PURGE TIME AGAINST PARASITIC OXYGEN ETCHING OF CARBON: LIMITS AND SCALING

1. Model and result

Amorphous carbon is etched in cycles: oxygen dose, purge, ion activation. Oxygen gas left over from the dose adds carbon loss during activation.

Premises:
– Time t starts at the end of the oxygen dose. Activation runs from t_p to t_p + T.
– Residual oxygen decays as exp(−t/τ), with no further oxygen source.
– With ions on, the added etch rate is proportional to residual oxygen: r(t) = r0 exp(−t/τ). Thus r0 is the added rate for ions switched on at t = 0.
– With ions off, the added rate is zero.
– The intended removal of the modified layer is counted separately.

The added loss per cycle is the integral of r(t) over the activation:

Λ(t_p) = r0 τ exp(−t_p/τ) [1 − exp(−T/τ)].

Let d > 0 be the allowed added loss per cycle. Λ falls as t_p rises, so Λ ≤ d requires t_p ≥ t*, where

t* = max(0, τ ln{(r0 τ/d)[1 − exp(−T/τ)]}).

2. Dimensional analysis

Five quantities (t*, τ, T, r0, d) carry two independent dimensions, length and time. Three groups remain:

θ = t*/τ, purge in decay times
s = T/τ, activation in decay times
g = r0 τ/d, loss of an unlimited activation without purge, divided by the allowance

The result becomes

θ = max(0, ln{g[1 − exp(−s)]}).

A useful product is a = g s = r0 T/d: the loss without purge and without oxygen decay, divided by the allowance.

For s > 0, 1 − exp(−s) is less than 1 and less than s. Hence g ≤ 1 alone, or a ≤ 1 alone, suffices for zero purge. The full condition for zero purge is g[1 − exp(−s)] ≤ 1.

3. Numbers for the setting

Given: τ = 0.2 s.
Assumed model parameters: r0 = 0.5 nm/s, T = 1 s, d = 0.005 nm per cycle.

s = 5
g = 20
loss without purge: Λ(0) = 0.0993 nm
required purge: θ = 2.989, t* = 0.5978 s

These lengths and times belong to the model with the assumed parameters.

4. Purge time: short and long

Short purge, t_p ≪ τ:

Λ = Λ(0)[1 − t_p/τ + (t_p/τ)²/2 − …].

The first-order line reaches zero at t_p = τ, which marks the crossover. The full loss there is Λ(0) exp(−1), in the model 0.0365 nm.

Long purge, t_p ≫ τ: the loss keeps its exponential form. Each extra interval τ ln 2 halves it; here that interval is 0.139 s.

5. Activation time: short and long

Take the branch θ > 0.

Short activation, s ≪ 1. Write 1 − exp(−s) = 2 exp(−s/2) sinh(s/2). Then

θ = ln(g s) − s/2 + ln[sinh(s/2)/(s/2)]
  = ln(g s) − s/2 + s²/24 − …

In dimensional form:

t* = τ ln(r0 T/d) − T/2 + T²/(24τ) − …

The term −T/2 has a direct meaning: to this order, the mean added rate equals the rate at the middle of the activation.

Long activation, s ≫ 1. Expand ln(1 − x) at x = exp(−s):

θ = ln g − exp(−s) − exp(−2s)/2 − …

The purge saturates at τ ln g, since the oxygen is gone before the ions stop.

Crossover. The leading forms ln(g s) and ln g meet at s = 1, that is T = τ. Both lie above the full θ. Take the smaller of the two and call its excess Δ:
– s < 1: Δ = ln s − ln[1 − exp(−s)]. Its slope 1/s − 1/[exp(s) − 1] is positive because exp(s) − 1 > s.
– s > 1: Δ = −ln[1 − exp(−s)], which falls with s.

So Δ peaks at s = 1 with the value −ln[1 − exp(−1)] = 0.459. Using the smaller leading form therefore costs at most 0.0917 s of extra purge here, and it respects the allowance.

Direction of error with corrections included:
– Long form ln g − exp(−s): too large, since ln(1 − x) < −x for 0 < x < 1. The allowance is respected.
– Short form ln(g s) − s/2: too small, since sinh(y)/y > 1 for y > 0. If this form is positive and is used as the purge, the loss is d sinh(s/2)/(s/2).

Comparison for three assumed activation times, with r0 and d as before; "short" and "long" include the first correction:

T = 0.02 s: full 0.129 s; short 0.129 s; long 0.418 s
T = 0.2 s: full 0.507 s; short 0.499 s; long 0.526 s
T = 1 s: full 0.598 s; short 0.421 s; long 0.598 s

In the last row, the short form would give a loss of 0.0121 nm instead of the allowed 0.005 nm.

6. Activation time: onset of the purge

For g > 1, setting g[1 − exp(−s)] = 1 gives the longest activation that needs no purge:

T_c = −τ ln(1 − 1/g).

Limits:
– g ≫ 1: T_c = (d/r0)[1 + 1/(2g) + …]. Little oxygen decays before the allowance is spent.
– g = 1 + κ, 0 < κ ≪ 1: T_c = τ[ln(1/κ) + κ − …]. The onset moves to long times.
– g ≤ 1: no activation time needs a purge.

Model value: T_c = 0.0103 s, against d/r0 = 0.0100 s.

The T axis thus has two marks when g ≫ 1: onset near d/r0 and saturation near τ. Between them t* grows as τ ln T; well above τ it is flat. The slope on the purge branch is

dt*/dT = 1/[exp(s) − 1],

equal to 0.00678 for the setting.

The passage from onset to saturation is plotted as t* against T, with τ = 0.2 s, r0 = 0.5 nm/s and d = 0.005 nm per cycle held fixed. The full purge time leaves zero at T_c, first stays close to the leading form τ ln(r0 T/d), and then bends over to the level τ ln g. The two leading forms meet at T = τ, where the full curve lies furthest below the smaller of them.

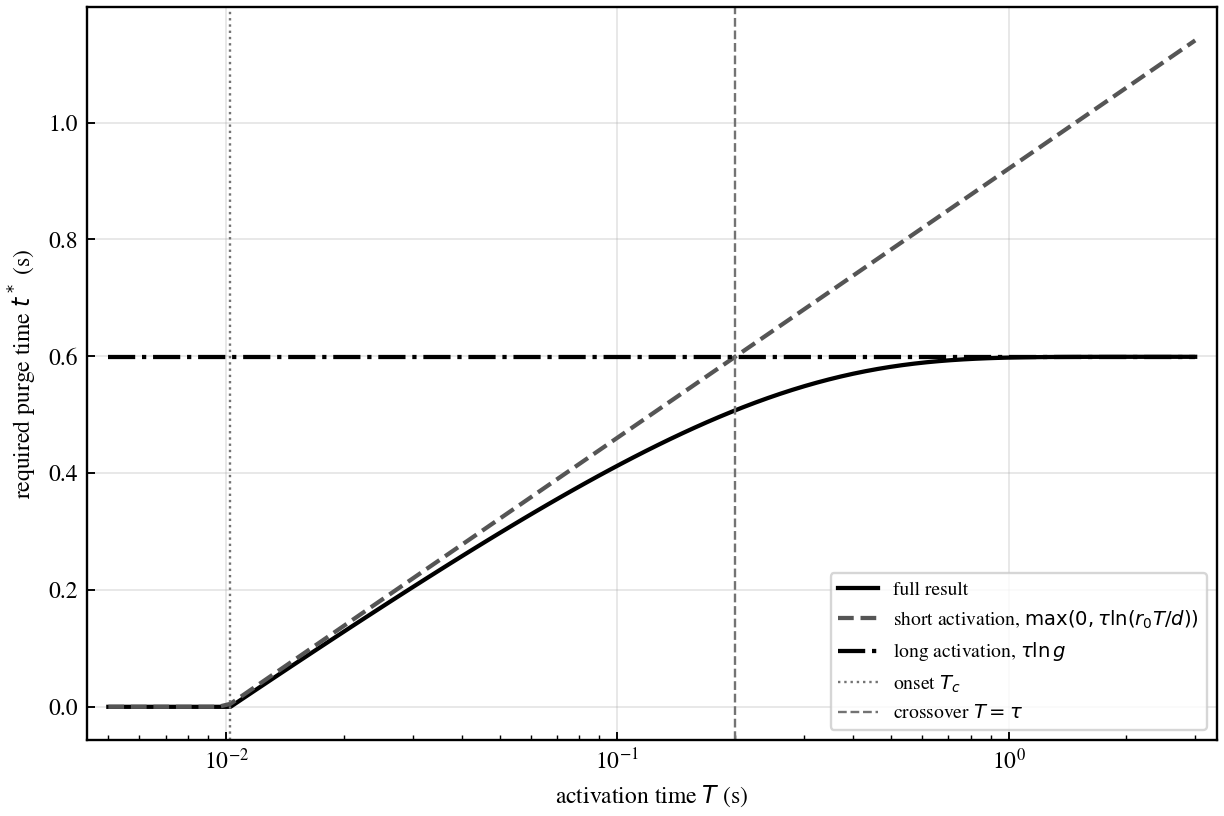

7. Etch rate and allowance

Both enter through the ratio Q = Λ(0)/d:

t* = max(0, τ ln Q).

At fixed τ and T, Q is proportional to r0 and to 1/d.

Small r0 or large d: Q ≤ 1, and t* = 0.
Just above onset: Q = 1 + δ with 0 < δ ≪ 1 gives t* = τ(δ − δ²/2 + …).
Large r0 or small d: t* = τ ln Q, with no further correction within the model.

The onset values are

r_c = d/{τ[1 − exp(−s)]}, d_c = r0 τ[1 − exp(−s)].

For the setting: r_c = 0.0252 nm/s at the assumed d, and d_c = 0.0993 nm at the assumed r0.

The linear onset form τδ meets the scale τ at δ = 1, that is Q = 2. This marks the crossover from linear to logarithmic growth. Beyond it, doubling r0 or halving d still adds just τ ln 2 to the purge.

8. Decay time: small and large

Hold r0, T and d fixed. The loss without purge, r0 τ[1 − exp(−T/τ)], rises with τ: its derivative is r0[1 − (1 + s)exp(−s)], positive because exp(s) > 1 + s. It runs from 0 at τ → 0 to r0 T at τ → ∞.

Case a ≤ 1: no purge at any τ.

Case a > 1: purge is needed above one threshold τ_c. With s_c = T/τ_c, the condition is 1 − exp(−s_c) = s_c/a. Put w = s_c − a; then w exp(w) = −a exp(−a). The nonzero root s_c belongs to the principal Lambert branch W₀:

τ_c = T/[a + W₀(−a exp(−a))].

Limits of the threshold:
– a ≫ 1: W₀(x) ≈ x for small x, so τ_c ≈ (d/r0)[1 + exp(−a)].
– a = 1 + δ, 0 < δ ≪ 1: inverting a = s_c/[1 − exp(−s_c)] = 1 + s_c/2 + s_c²/12 + … gives τ_c ≈ T/(2δ) + T/6.

Model values: τ_c = 0.0100 s for T = 1 s, and τ_c = 0.0126 s for T = 0.02 s.

Above threshold:
– τ_c < τ ≪ T (requires a ≫ 1): t* = τ[ln(r0 τ/d) − exp(−T/τ) − …].
– τ ≫ T and τ > τ_c: t* = τ ln a − T/2 + T²/(24τ) − …

The crossover between the two leading forms is again τ = T. Growth changes from τ ln τ to linear in τ.

Sensitivity on the purge branch:

dt*/dτ = θ + 1 − s/[exp(s) − 1].

Since s/[exp(s) − 1] < 1, the slope exceeds θ. For the setting it is 3.96: each extra millisecond of τ asks, to first order, for 3.96 ms more purge.

9. Dividing a fixed activation among N cycles

Let the total activation time S and total allowed added loss D be fixed. Each of N equal cycles has T = S/N and d = D/N. Each oxygen dose restores the same r0 at its end. Then, on the purge branch,

t_N = τ ln{(N r0 τ/D)[1 − exp(−S/(Nτ))]}.

Few cycles, N ≪ S/τ:
t_N = τ[ln(N r0 τ/D) − exp(−S/(Nτ)) − …].

Many cycles, N ≫ S/τ, with r0 S > D:
t_N = τ ln(r0 S/D) − S/(2N) + …

The purge per cycle saturates because shorter activation offsets the tighter allowance. The total purge time does not saturate:

N t_N = N τ ln(r0 S/D) − S/2 + …

The crossover is N = S/τ.

Model example: take S and D from 10 cycles of the setting, so S = 10 s and D = 0.0500 nm. The crossover lies at N = 50.

N = 10: t_N = 0.598 s, total purge 5.98 s
N = 100: t_N = 0.873 s, total purge 87.3 s
N → ∞: t_N → 0.921 s

10. Map of regimes

g[1 − exp(−s)] ≤ 1: t* = 0
purge branch, s ≪ 1: t* ≈ τ ln(r0 T/d) − T/2
purge branch, s ≫ 1: t* ≈ τ ln(r0 τ/d) − τ exp(−T/τ)

For an activation time that is not fixed in advance, and g > 1, the purge τ ln g covers every T. In the model this is 0.5991 s, compared with 0.5978 s at T = 1 s.